## Appendix: Damage-limited useful lateral resolution in static SIMS

In secondary-ion mass spectrometry (SIMS), the primary ions that produce a molecular signal also consume the material that emits it. An image pixel therefore holds a finite supply of counts, and the demand for a given number of counts sets a smallest pixel. Problems 1 to 3 derive this size. Problems 4 to 6 treat the counting statistics, the width of the beam and the determination of the parameters. Problem 7 applies the results to a model fluorocarbon etch residue under Bi⁺.

### Premises and conventions

The secondary ion whose intensity is mapped is called the marker. The model has five premises.

1. **Layer.** The surface carries one layer of emitting units, each a molecule or chain segment able to give the marker. The units are placed independently and at random (a Poisson field) with mean areal density $n$. They neither move nor are replenished.
2. **Beam.** Primary ions land independently and with uniform probability. The fluence $F$ is their mean number per unit area of the surface. The irradiated region extends beyond every area considered.
3. **Damage.** Each impact consumes all intact units within a disc of radius $\rho$ centred on it. The area $\sigma=\pi\rho^2$ is the disappearance cross-section. Consumption covers both removal and chemical alteration, and a consumed unit gives no signal afterwards.
4. **Detection.** At the moment of its consumption a unit gives one detected marker ion with probability $\tau$, and otherwise none, independently of the other units. This useful yield $\tau$ includes emission, ionisation, transmission and detection, and does not change with fluence. There is no other source of marker counts, and the detector does not saturate.
5. **Assignment.** A count is assigned to the pixel in which its unit lay. Problem 5 replaces this premise by assignment to the point at which the beam was aimed.

Pixels are squares of side $L$. The useful lateral resolution is defined as the smallest side for which the *mean* count in a pixel reaches a prescribed number $N$.

### Problem 1. Survival of a unit

Find the probability that a given unit is intact after a fluence $F$, and the mean fraction of the layer that has been consumed.

**Solution.** The unit survives if no ion has landed within a distance $\rho$ of it, that is, within a disc of area $\sigma$ centred on the unit. Enclose this disc in a region of area $A$. The number $k$ of impacts in the region has a Poisson distribution with mean $FA$, and each of them misses the disc with probability $1-\sigma/A$. Summing over $k$ gives the survival probability

$$
P(F)=\sum_{k=0}^{\infty}e^{-FA}\,\frac{(FA)^k}{k!}\left(1-\frac{\sigma}{A}\right)^k
=e^{-FA}\,e^{F(A-\sigma)}=e^{-\sigma F}. \tag{1}
$$

The auxiliary area $A$ cancels. The shape of the disc did not enter the sum, so any region of area $B$ is free of impacts with probability $e^{-BF}$. The mean consumed fraction is

$$
f=1-e^{-\sigma F},\qquad\text{or}\qquad F=-\frac{\ln(1-f)}{\sigma}. \tag{2}
$$

The product $\sigma F$ is the mean number of damage discs that cover a point. It exceeds $f$ because a point covered several times is consumed once.

### Problem 2. The supply of counts

Let $Y(F)$ be the mean number of detected marker ions per primary ion at fluence $F$, and let $Y_d=Y(0)$ be the initial detected yield. Find $Y(F)$, the counts per unit area collected up to $F$, and their limit for complete consumption.

**Solution.** A new impact lands independently of the earlier ones. Its disc contains on average $n\sigma$ original units, each of which is still intact with the probability (1). Each unit that it consumes is detected with probability $\tau$. Hence

$$
Y(F)=Y_d\,e^{-\sigma F},\qquad Y_d=\tau n\sigma. \tag{3}
$$

A fluence increment $dF$ adds $Y(F)\,dF$ counts per unit area, so the accumulated mean count per unit area is

$$
C(F)=\int_0^F Y_d\,e^{-\sigma F'}\,dF'=\frac{Y_d}{\sigma}\left(1-e^{-\sigma F}\right). \tag{4}
$$

It rises monotonically towards

$$
C_\infty=\frac{Y_d}{\sigma}=\tau n. \tag{5}
$$

The last form follows independently from counting: complete consumption uses each of the $n$ units per unit area once, and a fraction $\tau$ of them is detected. By (2), equation (4) can be written $C=fC_\infty$. The fraction of the supply that has been collected equals the fraction of the layer that has been consumed.

A larger initial yield need not mean a larger supply. If $\sigma$ is doubled at fixed $\tau$ and $n$, then $Y_d$ doubles too. The same counts arrive in half the fluence, and $C_\infty$ is unchanged.

### Problem 3. The smallest pixel

(a) Find the side of the smallest pixel that gives a mean count $N$ at fluence $F$, and its lower bound over all fluences. (b) Find its form at small $\sigma F$, and its value when the analysis has to remain static. (c) Find the fluence at which the side exceeds the lower bound by a relative amount $\varepsilon$.

**Solution.** (a) The mean count in a pixel is $\mu=L^2C(F)$. The condition $\mu\ge N$ is met for $L\ge L_N(F)$, where

$$
L_N(F)=\sqrt{\frac{N\sigma}{Y_d\left(1-e^{-\sigma F}\right)}}. \tag{6}
$$

This side decreases monotonically with $F$. Its lower bound is the damage-limited useful lateral resolution,

$$
\boxed{\,L_\infty=\sqrt{\frac{N\sigma}{Y_d}}\,} \tag{7}
$$

which is approached as $F\to\infty$ and is not reached at any finite fluence. Equations (4), (6) and (7) use nothing of the model beyond the decay law $Y=Y_d e^{-\sigma F}$, so they hold for any laterally uniform signal that obeys this law with constant $Y_d$ and $\sigma$.

Within the model, (5) gives $L_\infty=\sqrt{N/(\tau n)}$: the pixel must contain on average $N/\tau$ units. Halving its side at fixed $N$ requires four times the product $\tau n$. Since $\tau\le1$, no choice of beam or detector brings $L_\infty$ below $\sqrt{N/n}$.

(b) With $x=\sigma F$, the expansion $\sqrt{x/(1-e^{-x})}=1+x/4+O(x^2)$ turns (6) into

$$
L_N(F)=\sqrt{\frac{N}{Y_dF}}\left[1+\frac{\sigma F}{4}+O(\sigma^2F^2)\right]. \tag{8}
$$

At given $N$, the leading term depends only on the product $Y_dF$. The depletion of the layer enters through the relative correction $\sigma F/4$.

We call an analysis *static* if the consumed fraction does not exceed a chosen value $f_s<1$. Combining (2), (6) and (7) gives

$$
L_N=\frac{L_\infty}{\sqrt f},\qquad\text{so that}\qquad L_{\mathrm{static}}=\frac{L_\infty}{\sqrt{f_s}} \tag{9}
$$

is the smallest side under that restriction. The bound (7) belongs to a layer that is used up. Preserving the fraction $1-f_s$ of the layer enlarges the pixel by the factor $1/\sqrt{f_s}$.

(c) Setting $L_N=(1+\varepsilon)L_\infty$ in (9) gives $f=(1+\varepsilon)^{-2}$, and (2) then gives

$$
\sigma F=-\ln\left[1-\frac{1}{(1+\varepsilon)^2}\right]. \tag{10}
$$

For $\varepsilon$ = 0.1 this is $\sigma F$ = 1.75, at which 82.6 % of the layer has been consumed.

### Problem 4. What a mean count of $N$ provides

One impact can consume several units, so their contributions are correlated. Bound the variance of the count $K$ in a pixel. For complete consumption, find the probability that a pixel covered by the layer gives no count.

**Solution.** Let $U$ be the area of the pixel that is covered by at least one damage disc. Its mean is $fL^2$. For fixed impact positions, the number of consumed units in the pixel is Poisson with mean $nU$. Independent selection with probability $\tau$ leaves a Poisson distribution, now with mean $\tau nU=C_\infty U$. The law of total variance gives

$$
\operatorname{Var}K=\mu+C_\infty^2\operatorname{Var}U. \tag{11}
$$

To bound $\operatorname{Var}U$, take two points a distance $r$ apart. Let $g(r)$ be the overlap area of the discs of radius $\rho$ centred on them, so that $0\le g\le\sigma$. Both points are undamaged if the union of the two discs, of area $2\sigma-g$, is free of impacts. By Problem 1 this has probability $e^{-F(2\sigma-g)}$. The covariance of the damage states of the two points, each counted as 0 or 1, is therefore

$$
\Gamma(r)=e^{-2\sigma F}\left(e^{Fg(r)}-1\right)\ge0 .
$$

The exponential is convex and lies below its chord, which gives $e^{Fg}-1\le(g/\sigma)(e^{\sigma F}-1)$. The overlap integrated over all relative displacements is the product of the two disc areas, $\int g\,d^2r=\sigma^2$.

The variance of $U$ is the integral of $\Gamma$ over all pairs of points in the pixel. Because $\Gamma\ge0$, extending one of the two integrations to the whole plane gives an upper bound:

$$
\operatorname{Var}U\le L^2\int\Gamma\,d^2r\le L^2\sigma\,e^{-\sigma F}\left(1-e^{-\sigma F}\right).
$$

Insert this in (11), divide by $\mu=C_\infty L^2(1-e^{-\sigma F})$ and use $C_\infty\sigma=Y_d$. The result is

$$
1\le\frac{\operatorname{Var}K}{\mu}\le1+Y_d\,e^{-\sigma F}. \tag{12}
$$

The relative excess over the Poisson variance is thus at most the current detected yield per primary ion.

For complete consumption $U=L^2$, and $K$ is Poisson with mean $C_\infty L^2$. A pixel of side $L_\infty$ then has the relative standard deviation $1/\sqrt N$ and is empty with probability

$$
P_0=e^{-N}. \tag{13}
$$

The choice of $N$ is a choice of reliability. An accepted probability $p$ of an empty pixel requires $N=\ln(1/p)$. A relative standard deviation $\delta$ requires $N=1/\delta^2$, and by (7) the side then grows as $1/\delta$.

### Problem 5. A beam of finite width

Replace premise 5 as follows. Each count is assigned to the point at which the beam was aimed. The aim points are independent and uniformly distributed, and each ion lands with an independent Gaussian displacement of standard deviation $w$ along each axis. Find the effect on the mean count (a) for a uniform layer and (b) for an isolated square patch of the layer that coincides with one pixel.

**Solution.** Independent displacements leave a uniform Poisson field of impacts uniform and Poisson, so (1) to (5) still hold. A unit is consumed by the first ion that lands within $\rho$ of it, and that landing point is uniformly distributed over the disc, whatever the fluence at which it occurs. The mean square of one Cartesian coordinate over the disc is

$$
\frac{1}{\pi\rho^2}\int_0^\rho\!\int_0^{2\pi}r^2\cos^2\varphi\;r\,d\varphi\,dr=\frac{\rho^2}{4}=\frac{\sigma}{4\pi}.
$$

The offset $(d_x,d_y)$ between the assigned position and the unit is the sum of this displacement and the independent beam displacement. It has zero mean and, along each axis, the variance

$$
s^2=w^2+\frac{\sigma}{4\pi}. \tag{14}
$$

(a) The distribution of the offset is the same everywhere. In a uniform layer a pixel therefore gains on average as many counts from its surroundings as it loses to them, and (6) and (7) are unchanged.

(b) An isolated patch loses counts and gains none. For a given offset, the fraction of the patch that is still mapped into the pixel is $(1-|d_x|/L)_+(1-|d_y|/L)_+$, where $(z)_+$ is the larger of $z$ and zero. This product is at least $1-|d_x|/L-|d_y|/L$. The Cauchy–Schwarz inequality bounds the mean of $|d_x|$, and that of $|d_y|$, by $s$. The retained fraction $\eta$, averaged over offsets, thus obeys

$$
1-\frac{2s}{L}\le\eta\le1 .
$$

The required side $L_*$ is defined by $C(F)\,\eta L_*^2=N$, that is, by $\eta L_*^2=L_N^2$. The upper bound on $\eta$ gives $L_*\ge L_N$. The lower bound gives $L_*^2-2sL_*\le L_N^2$, and solving this quadratic inequality yields

$$
L_N\le L_*\le s+\sqrt{s^2+L_N^2}. \tag{15}
$$

For $s\ll L_N$, the relative increase of the side is at most $s/L_N$ to first order. Narrowing the beam cannot bring the side below $L_N$.

### Problem 6. The parameters from two readings

A fresh, uniform area $A$ receives two consecutive, equal fluence increments $\Delta F$, which give the counts $K_1$ and $K_2$, with $K_1>K_2$. Equating these readings to their means, find $\sigma$, $Y_d$ and $L_\infty$. Then find the uncertainty of $L_\infty$ to first order, treating the readings as independent Poisson variables.

**Solution.** Equation (4) gives

$$
K_1=AC_\infty\left(1-e^{-\sigma\Delta F}\right),\qquad K_2=K_1\,e^{-\sigma\Delta F}.
$$

The ratio of the readings fixes $\sigma$. Substituting $e^{-\sigma\Delta F}=K_2/K_1$ in the first equation fixes $C_\infty$:

$$
\sigma=\frac{\ln(K_1/K_2)}{\Delta F},\qquad C_\infty=\frac{K_1^2}{A\,(K_1-K_2)},\qquad Y_d=\sigma C_\infty. \tag{16}
$$

By (7),

$$
L_\infty=\frac{\sqrt{NA\,(K_1-K_2)}}{K_1}. \tag{17}
$$

The increment $\Delta F$ has cancelled. A common calibration error in the two increments changes $\sigma$ and $Y_d$ by the same factor and leaves $L_\infty$ unaffected.

Write $D=K_1-K_2$. The derivatives of $\ln L_\infty$ with respect to $K_1$ and $K_2$ are $1/(2D)-1/K_1$ and $-1/(2D)$. With the variances $K_1$ and $K_2$, the standard uncertainty $u$ of $L_\infty$ follows from

$$
\left(\frac{u}{L_\infty}\right)^2=K_1\left(\frac{1}{2D}-\frac{1}{K_1}\right)^2+\frac{K_2}{4D^2}
=\frac{K_1+K_2}{4D^2}-\frac{K_2}{K_1D}. \tag{18}
$$

### Problem 7. Fluorocarbon etch residue under Bi⁺

A fluorocarbon residue left by a plasma etch is modelled as a layer that obeys premises 1 to 4, with one fragment ion $\mathrm{C}_x\mathrm{F}_y^{+}$ as the marker. The readings and parameters below are assumed, and the results are those of this model residue.

A square test area of side 100 µm receives two Bi⁺ fluence increments of 2 × 10¹² cm⁻² each. The assumed readings are $K_1$ = 40000 and $K_2$ = 32000. The assumed density of units is $n$ = 1 nm⁻², the assumed time-averaged beam current is $I$ = 0.5 pA, and the assumed beam width is $w$ = 40 nm. Take $N$ = 4 and a static limit $f_s$ = 0.1.

(a) Find $\sigma$, $Y_d$, $\tau$ and $L_\infty$. (b) Tabulate the pixel side and the beam time on the test area against the consumed fraction. (c) Bound the effect of the beam width on an isolated patch. (d) The same residue covers the floors of square contact openings of side $a$ = 150 nm. Assume that the floors receive the full fluence and have the same $\tau$, and that every count from an opening is credited to it. Decide whether one opening can supply $N$ counts, and find how many openings must be summed.

**Solution.** (a) Equation (16) gives $\sigma$ = 11.2 nm², which corresponds to a damage radius of 1.88 nm. The supply of counts is $C_\infty$ = 20 µm⁻², and the initial detected yield is $Y_d$ = 2.23 × 10⁻⁴ per Bi⁺ ion. By (5) the useful yield is $\tau$ = 2.00 × 10⁻⁵.

Equation (7) gives the damage-limited side, $L_\infty$ = 447 nm, with a relative uncertainty from (18) of 1.3 %. A pixel of this size contains on average 2.00 × 10⁵ units, of which 4 are detected on average. After complete consumption it is empty with a probability of 1.8 %, by (13). At any fluence, (12) limits the excess of the variance over the Poisson value to 0.022 %.

(b) Each Bi⁺ ion carries one elementary charge $e$, so delivering the fluence $F$ to the area $A$ takes the time $t=eFA/I$. Equations (2) and (9) give the following values.

| Consumed fraction $f$ | Fluence (cm⁻²) | Beam time (s) | Pixel side (µm) |
|---|---|---|---|
| 0.01 | 9.01 × 10¹⁰ | 2.89 | 4.47 |
| 0.1 (static limit) | 9.44 × 10¹¹ | 30.3 | 1.41 |
| 0.5 | 6.21 × 10¹² | 199 | 0.632 |
| 0.95 | 2.69 × 10¹³ | 860 | 0.459 |
| $\to1$ | $\to\infty$ | $\to\infty$ | 0.447 |

Going from the static limit to $f$ = 0.95 takes 28.4 times the fluence and reduces the side by a factor of 3.08. All further fluence can reduce it by no more than another 2.5 %.

The pixel side first falls as $1/\sqrt F$ and then levels off at $L_\infty$ = 0.447 µm, as the plot of (6) against fluence shows for $N$ = 4, $\sigma$ = 11.2 nm² and $Y_d$ = 2.23 × 10⁻⁴. Up to the static limit, where the side is 1.41 µm, it stays close to the leading term of (8), which neglects depletion. At higher fluence that term falls below $L_\infty$, to pixels too small for the layer to supply a mean of $N$ counts.

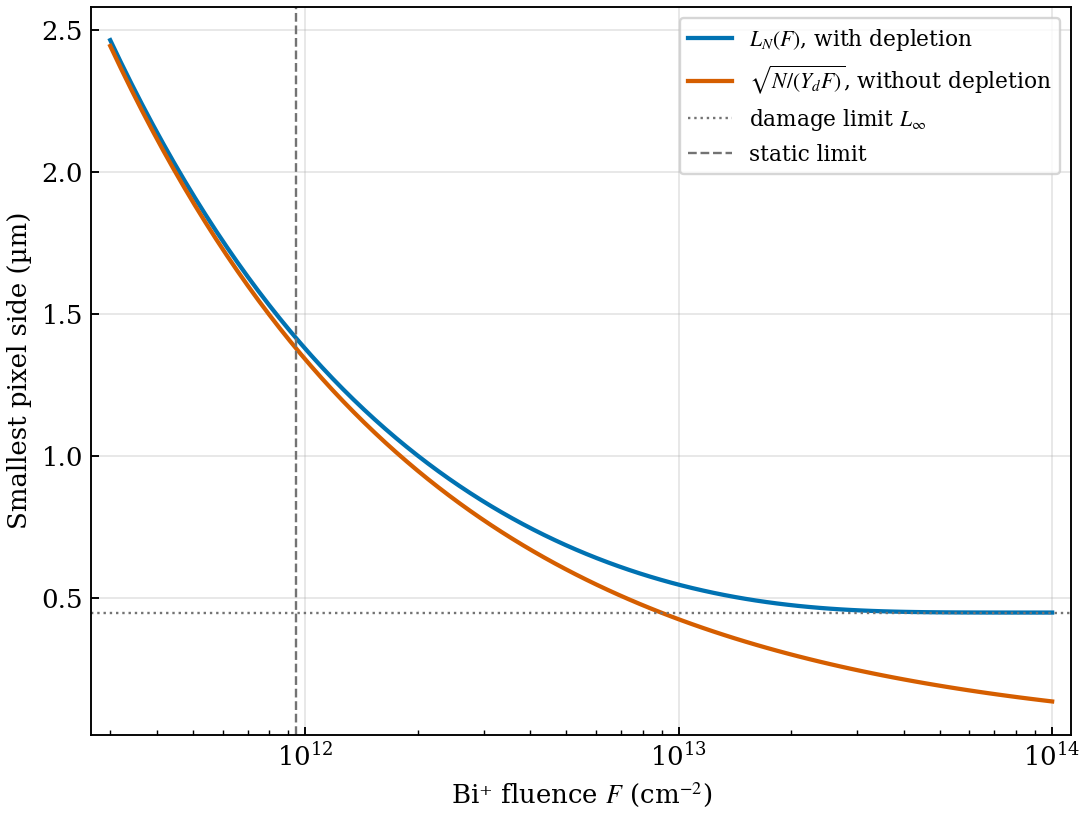

(c) Equation (14) gives $s$ = 40.0 nm, which is less than a tenth of $L_\infty$. By (15), an isolated patch that is completely consumed needs a side between 447 nm and 489 nm. The blur adds at most 9.3 % to the side, so the supply of counts sets the larger part of it.

(d) One opening supplies on average $C_\infty a^2$ = 0.450 counts when its residue is completely consumed. This is less than $N$, so no fluence is sufficient. By Problem 4, a fully covered opening gives no count at all with the probability $\exp(-C_\infty a^2)$ = 0.638, which exceeds one half. An empty pixel at the position of an opening therefore does not establish that the opening is clean. To reach $N$ counts from one opening at fixed $n$, the useful yield would have to rise by the factor $(L_\infty/a)^2$ = 8.89.

Summing $m$ equally covered openings gives the mean count $mfC_\infty a^2$. This reaches $N$ when

$$
m\ge\frac{1}{f}\left(\frac{L_\infty}{a}\right)^2. \tag{19}
$$

The smallest such number is 9 for complete consumption and 89 at the static limit, and the sum describes the group of openings as a whole. For a single pixel with a mean of 4 marker counts, the useful lateral resolution of the model residue is 1.41 µm at the static limit and approaches 0.447 µm as the residue is used up.